\section*{Critical Cu content between (Cu,Ni)$_6$Sn$_5$ and Ni$_3$Sn$_4$}

\textbf{Conventions.} Phase 1 is $(\mathrm{Cu}_{1-y}\mathrm{Ni}_y)_6\mathrm{Sn}_5$ with fixed $y$, $0<y<1$, treated as a stoichiometric compound. Phase 2 is Ni$_3$Sn$_4$ without dissolved Cu. Both touch one uniform liquid solder at fixed temperature $T$ and pressure. $x_i$ are mole fractions in the liquid; $a$ is the Sn activity relative to pure liquid Sn. Cu and Ni are Henrian solutes:
\begin{equation}
\mu_i=\mu_i^{H}+RT\ln x_i\quad(i=\mathrm{Cu,Ni}),\qquad \mu_{\rm Sn}=\mu_{\rm Sn}^{\circ}+RT\ln a .
\end{equation}

\subsection*{Problem 1. Dissolution products}
Derive the saturation condition of each phase.

\textbf{Solution.} At saturation, the molar Gibbs energy of a formula unit equals the sum of the chemical potentials of its atoms in the liquid. For phase 1,
\begin{equation}
G_1=6(1-y)\mu_{\rm Cu}+6y\,\mu_{\rm Ni}+5\mu_{\rm Sn}.
\end{equation}
Insert the potentials and collect the logarithms:
\begin{equation}
x_{\rm Cu}^{6(1-y)}x_{\rm Ni}^{6y}a^5=K_1(y),
\end{equation}
\begin{equation}
RT\ln K_1=G_1-6(1-y)\mu_{\rm Cu}^{H}-6y\mu_{\rm Ni}^{H}-5\mu_{\rm Sn}^{\circ}.
\end{equation}
The same steps for phase 2 give
\begin{equation}
x_{\rm Ni}^{3}a^4=K_2,\qquad RT\ln K_2=G_2-3\mu_{\rm Ni}^{H}-4\mu_{\rm Sn}^{\circ}.
\end{equation}
The Henrian constants sit inside $K_1$ and $K_2$, so both products are written in solute mole fractions.

\subsection*{Problem 2. Coexistence}
Set $a=1$. Find the liquid that is saturated with both phases.

\textbf{Solution.} Phase 2 fixes the Ni content:
\begin{equation}
x_N=K_2^{1/3}.
\end{equation}
Then $x_N^{6y}=K_2^{2y}$. Phase 1 leaves $x_{\rm Cu}^{6(1-y)}K_2^{2y}=K_1$, hence
\begin{equation}
\boxed{\,x_c=\left[\frac{K_1(y)}{K_2^{2y}}\right]^{1/[6(1-y)]}\,}
\end{equation}
At given $T$ and $y$ the pair $(x_c,x_N)$ is a single point. While both phases are in equilibrium with the liquid, its composition is held there.

\subsection*{Problem 3. Which phase on which side?}
Keep $a=1$. (a) A liquid is saturated with phase 2. When does phase 1 precipitate? (b) A liquid stays saturated with phase 1 while its Cu is drained. When does phase 2 appear?

\textbf{Solution.} A phase can precipitate when its ion-free activity product, the left side of its saturation condition, exceeds $K$.

(a) With $x_{\rm Ni}=K_2^{1/3}$, the product of phase 1 divided by $K_1$ is
\begin{equation}
\frac{x_{\rm Cu}^{6(1-y)}K_2^{2y}}{K_1}=\left(\frac{x_{\rm Cu}}{x_c}\right)^{6(1-y)} .
\end{equation}
Phase 1 precipitates for $x_{\rm Cu}>x_c$ and dissolves for $x_{\rm Cu}<x_c$.

(b) Saturation with phase 1 gives
\begin{equation}
x_{\rm Ni}=\left[K_1\,x_{\rm Cu}^{-6(1-y)}\right]^{1/(6y)},\qquad
\frac{x_{\rm Ni}^3}{K_2}=\left(\frac{x_c}{x_{\rm Cu}}\right)^{3(1-y)/y}.
\end{equation}
As Cu falls, the Ni content along this line rises. Phase 2 is undersaturated above $x_c$ and reaches saturation at $x_{\rm Cu}=x_c$.

\subsection*{Problem 4. Sn activity below one}
Ag lowers $a$. Find the shift of the coexistence point, with $K_1$ and $K_2$ unchanged.

\textbf{Solution.} Convert phase 1 into phase 2 with all its Ni:
\begin{equation}
(\mathrm{Cu}_{1-y}\mathrm{Ni}_y)_6\mathrm{Sn}_5\rightarrow 2y\,\mathrm{Ni_3Sn_4}+6(1-y)\,\mathrm{Cu}+(5-8y)\,\mathrm{Sn}.
\end{equation}
Cu and Sn on the right are in the liquid; a negative coefficient means uptake. Equilibrium requires
\begin{equation}
x_{\rm Cu}^{6(1-y)}a^{5-8y}=\frac{K_1}{K_2^{2y}} .
\end{equation}
Therefore
\begin{equation}
x_c(a)=x_c(1)\,a^{-(5-8y)/[6(1-y)]},\qquad x_N(a)=x_N(1)\,a^{-4/3}.
\end{equation}
For $a<1$ the critical Cu content rises if $y<5/8$, falls if $y>5/8$, and is unchanged at $y=5/8$.

\subsection*{Problem 5. Layer that drains the bump to the threshold}
A bump of liquid volume $V$ starts with Cu fraction $x_0$ and no Ni. It wets one Ni pad of area $A$. Phase 1 grows as a flat layer on the pad, taking its Cu and Sn from the liquid and its Ni from the pad. No other Cu or Sn leaves or enters the liquid, and Ag stays in it. Find the layer thickness $h_c$ at which $x_{\rm Cu}=x_c$ and $x_{\rm Ni}=x_N$.

\textbf{Solution.} Let the liquid start with one mole of atoms, and let $m$ moles of formula units form. The Cu left is $x_0-6(1-y)m$. All atoms other than Ni left in the liquid amount to $1-(11-6y)m$. They make up the fraction $1-x_N$ of the final liquid, so the ratio of Cu to non-Ni atoms is
\begin{equation}
r=\frac{x_c}{1-x_N}=\frac{x_0-6(1-y)m}{1-(11-6y)m}.
\end{equation}
Solve for $m$:
\begin{equation}
m=\frac{x_0-r}{6(1-y)-(11-6y)r}.
\end{equation}
With molar volumes $V_L$ (liquid, per mole of atoms) and $V_1$ (phase 1, per mole of formula units),
\begin{equation}
h_c=\frac{V}{A}\,\frac{V_1}{V_L}\,m .
\end{equation}
For a liquid volume equal to that of a sphere of diameter $d$, on a round pad of diameter $p$,
\begin{equation}
\frac{V}{A}=\frac{\pi d^3/6}{\pi p^2/4}=\frac{2d^3}{3p^2}.
\end{equation}
At fixed $p/d$, and with the other quantities fixed, $h_c$ is proportional to $d$.

\subsection*{Problem 6. A small Sn-Ag-Cu bump in a long reflow}
The solder holds 3 wt\% Ag and 0.5 wt\% Cu, balance Sn. The bump has $d=$ 100 $\mu$m and $p=$ 80 $\mu$m, and stays liquid for 300 s on a Ni pad. Assumed model parameters are
\begin{itemize}
\item $y=$ 0.4, $-\log_{10}K_1=$ 13.5, $-\log_{10}K_2=$ 7.2;
\item $V_L=$ 17 cm$^3$/mol, $V_1=$ 120 cm$^3$/mol;
\item layer growth $h^3=kt$ up to the threshold, with $k=$ 0.01 $\mu$m$^3$/s for every bump size.
\end{itemize}
Find the critical Cu content, the layer thickness and time at which it is reached, and the largest bump of the same $p/d$ that reaches it within the reflow. Take $a=1$, then test the assumed value $a=$ 0.96.

\textbf{Solution.} \emph{Starting Cu.} Divide each mass fraction $w_i$ by the atomic mass $M_i$ (63.55, 107.87 and 118.71 amu for Cu, Ag and Sn):
\begin{equation}
x_0=\frac{w_{\rm Cu}/M_{\rm Cu}}{\sum_i w_i/M_i}.
\end{equation}
This gives $x_0=$ 0.927 at.\%.

\emph{Threshold.} The boxed result in logarithms is
\begin{equation}
-\log_{10}x_c=\frac{-\log_{10}K_1+2y\log_{10}K_2}{6(1-y)} .
\end{equation}
It gives $x_c=$ 0.708 at.\% Cu, with $x_N=$ 0.398 at.\% Ni. The bump starts above the threshold, on the side of phase 1.

The Ni content at saturation with phase 1 is compared with that at saturation with phase 2 in the plot against $x_{\rm Cu}$, at $a=1$, $y=$ 0.4, $-\log_{10}K_1=$ 13.5 and $-\log_{10}K_2=$ 7.2. The two lines cross at $x_c$: above it phase 1 saturates at the lower Ni content, below it phase 2 does. The starting Cu content $x_0$ lies to the right of the crossing.

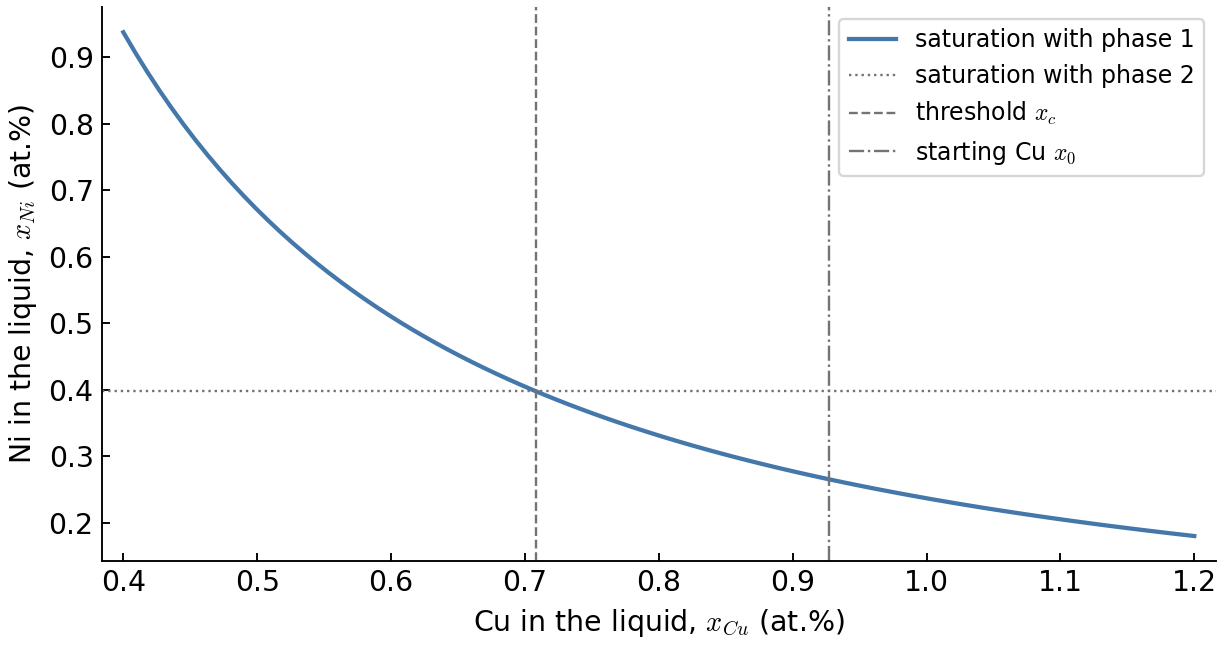

\emph{Layer.} Here $V/A=$ 104 $\mu$m, and Problem 5 gives $h_c=$ 0.450 $\mu$m.

\emph{Time.} The growth law gives
\begin{equation}
t_c=\frac{h_c^3}{k},
\end{equation}
that is, 9.09 s. This is shorter than the reflow, so the bump reaches the threshold and Ni$_3$Sn$_4$ becomes saturated while the solder is still liquid.

\emph{Largest bump.} In the full reflow time $t_r$ the growth law allows $h_r=(kt_r)^{1/3}=$ 1.44 $\mu$m. A bump reaches the threshold if $h_c\le h_r$. Since $h_c\propto d$ at fixed $p/d$,
\begin{equation}
d_{\max}=d\,\frac{h_r}{h_c},
\end{equation}
which is 321 $\mu$m. Larger bumps of this shape keep their Cu above $x_c$ to the end of the reflow.

\emph{Sn activity.} With $a=$ 0.96, Problem 4 raises the threshold to 0.723 at.\% Cu. Repeating Problem 5 with the shifted $x_c$ and $x_N$ lowers the layer thickness to 0.419 $\mu$m. The threshold is then reached earlier, after 7.35 s.

These values belong to the model with the assumed parameters. In it, the small bump drains to the critical Cu content because its ratio $V/A$ offers little Cu per pad area.